Spherical ferroelectric particles are to be polar at their working temperature, with the polarization circulating as a vortex. They contain defects that lower the local stability temperature by an amount $w$. The synthesis can lock these defects into the core or spread them throughout the particle. The surface shell is not available, because it must stay clean for a later coating.

The curves come from a continuum Landau model with rounded parameters in the range of barium titanate. The polarization is held at zero on the outer surface, and a defect-free bulk crystal would have its onset at 385 K. All three placements have the same volume average of $w$, and their boundaries scale with the diameter $d$. "Onset" is the temperature at which the paraelectric state becomes unstable, on cooling, towards the vortex.

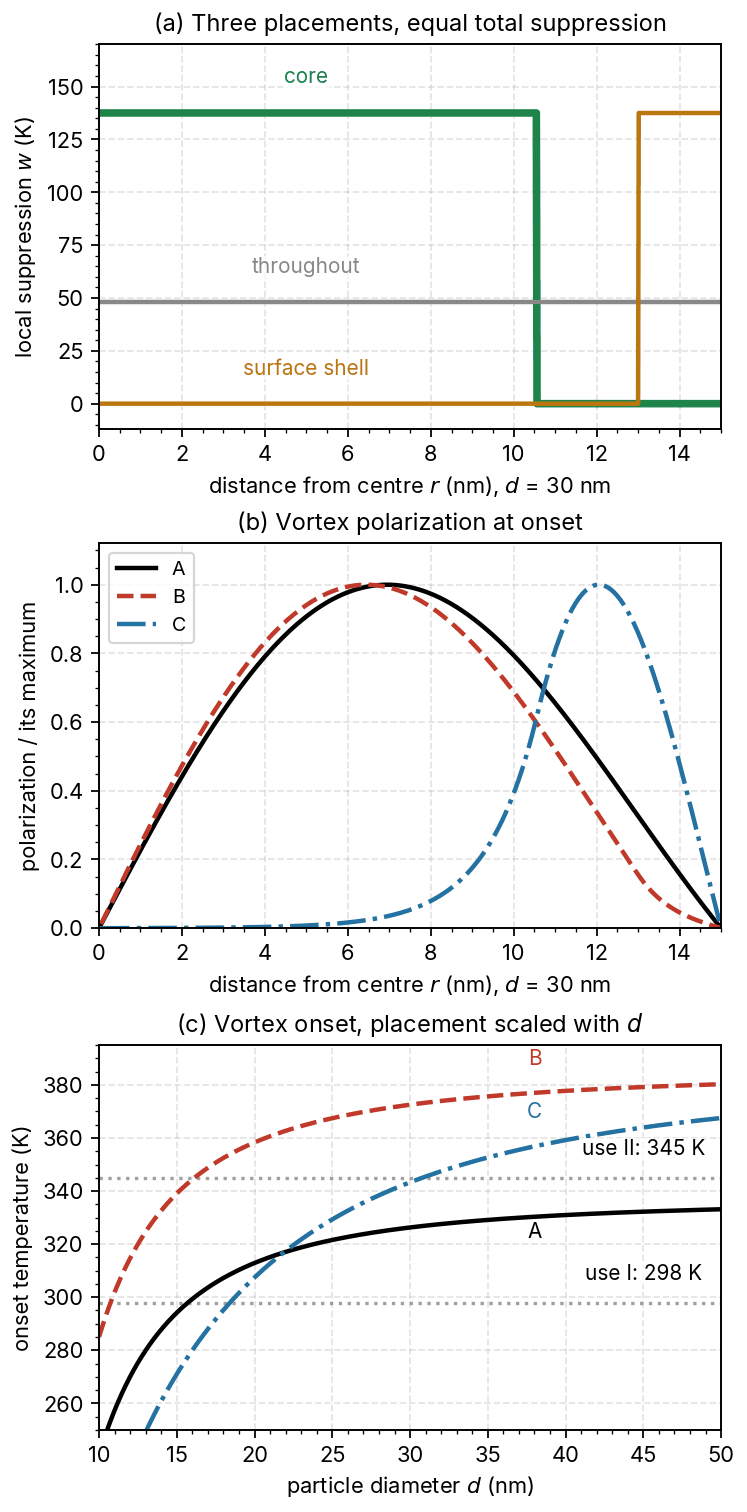

The letters A, B and C mean the same in panels (b) and (c), but they are not matched to the placements in panel (a).

Powders are stocked at 12, 17, 20, 33 and 50 nm. For each use, the vortex onset must lie above the working temperature, and the particle should be as small as the stock allows. **Which pair do you order?**

| | Use I (298 K) | Use II (345 K) |
|---|---|---|
| **1** | core, 12 nm | core, 17 nm |
| **2** | core, 20 nm | core, 33 nm |
| **3** | throughout, 17 nm | core, 33 nm |
| **4** | throughout, 17 nm | throughout, 50 nm |

**Answer: 3**

Panel (b) supplies the missing key. Pattern C is almost absent from the inner half of the radius and peaks near the outside, so it belongs to defects in the core. Pattern B is drawn slightly inward and has only a weak tail beyond 13 nm, where the defective shell begins. Pattern A is the undistorted vortex: a uniform $w$ lowers the onset but gives the polarization no reason to move.

With the letters assigned, only the black and blue curves in panel (c) are open to you. Find their crossing. The two diameters in option 3 lie on opposite sides of it, which is why the better placement changes between the uses. At 17 nm, black clears the lower dotted line and blue does not. At 33 nm, blue clears the upper line and black does not. The next smaller stock size fails in each case, whichever of the two placements is used.

The reversal comes from a competition between avoiding defects and bending the polarization. Suppose first that the pattern could not adapt and kept shape A. The defective core fills only about 35% of the volume, yet it would hold about three quarters of the volume-integrated squared polarization. The defects would then lower the onset by roughly $0.74\times138\approx102$ K, about twice the cost of spreading them evenly. Small particles lie closer to this rigid limit, because squeezing the vortex into a thin clean layer requires steep gradients.

In a larger particle the clean layer is thicker, and moving outward becomes affordable. The curves at 30 nm show the gain:

- Black lies about 59 K below 385 K. The uniform suppression accounts for 48 K, leaving 11 K for confinement of the vortex.
- Blue lies about 42 K below 385 K. Taking off the same 11 K leaves 31 K as the extra cost of core defects, including the gradient energy spent on avoiding them.

The same average suppression therefore costs 31 K in the core and 48 K throughout. Concentrating defects where the undistorted vortex is strong can help, provided the particle is large enough for the vortex to leave.

**Why the other options fail**

**Option 1** takes its diameters from the red curve. They would serve both uses if the defects sat in the surface shell, the placement excluded here. With core defects, the 12 nm particle has its onset below the range of panel (c), and the 17 nm particle does not reach even the lower dotted line.

**Option 2** meets both temperature requirements but misses the smallest size for use I. Spreading the defects throughout allows 17 nm instead of 20 nm. The larger particle has $(20/17)^3\approx1.6$ times the volume. The core placement earns its place only in the second order.

**Option 4** is right for use I, but no diameter can rescue its choice for use II. Growth removes the confinement cost and leaves the uniform suppression untouched. Subtract the grey level in panel (a) from 385 K: the result is the ceiling that the black curve approaches, and it lies below 345 K. A stock size beyond 50 nm would not help.

For a material with a first-order transition, such as barium titanate, the selection errs on the safe side as regards polar order: the equilibrium transition lies at or above the stability limit. The detector needs separate thought. A vortex has no net dipole, so acceptance tests should use a probe of local polar structure; a measurement of the net dipole could reject a particle that meets the specification.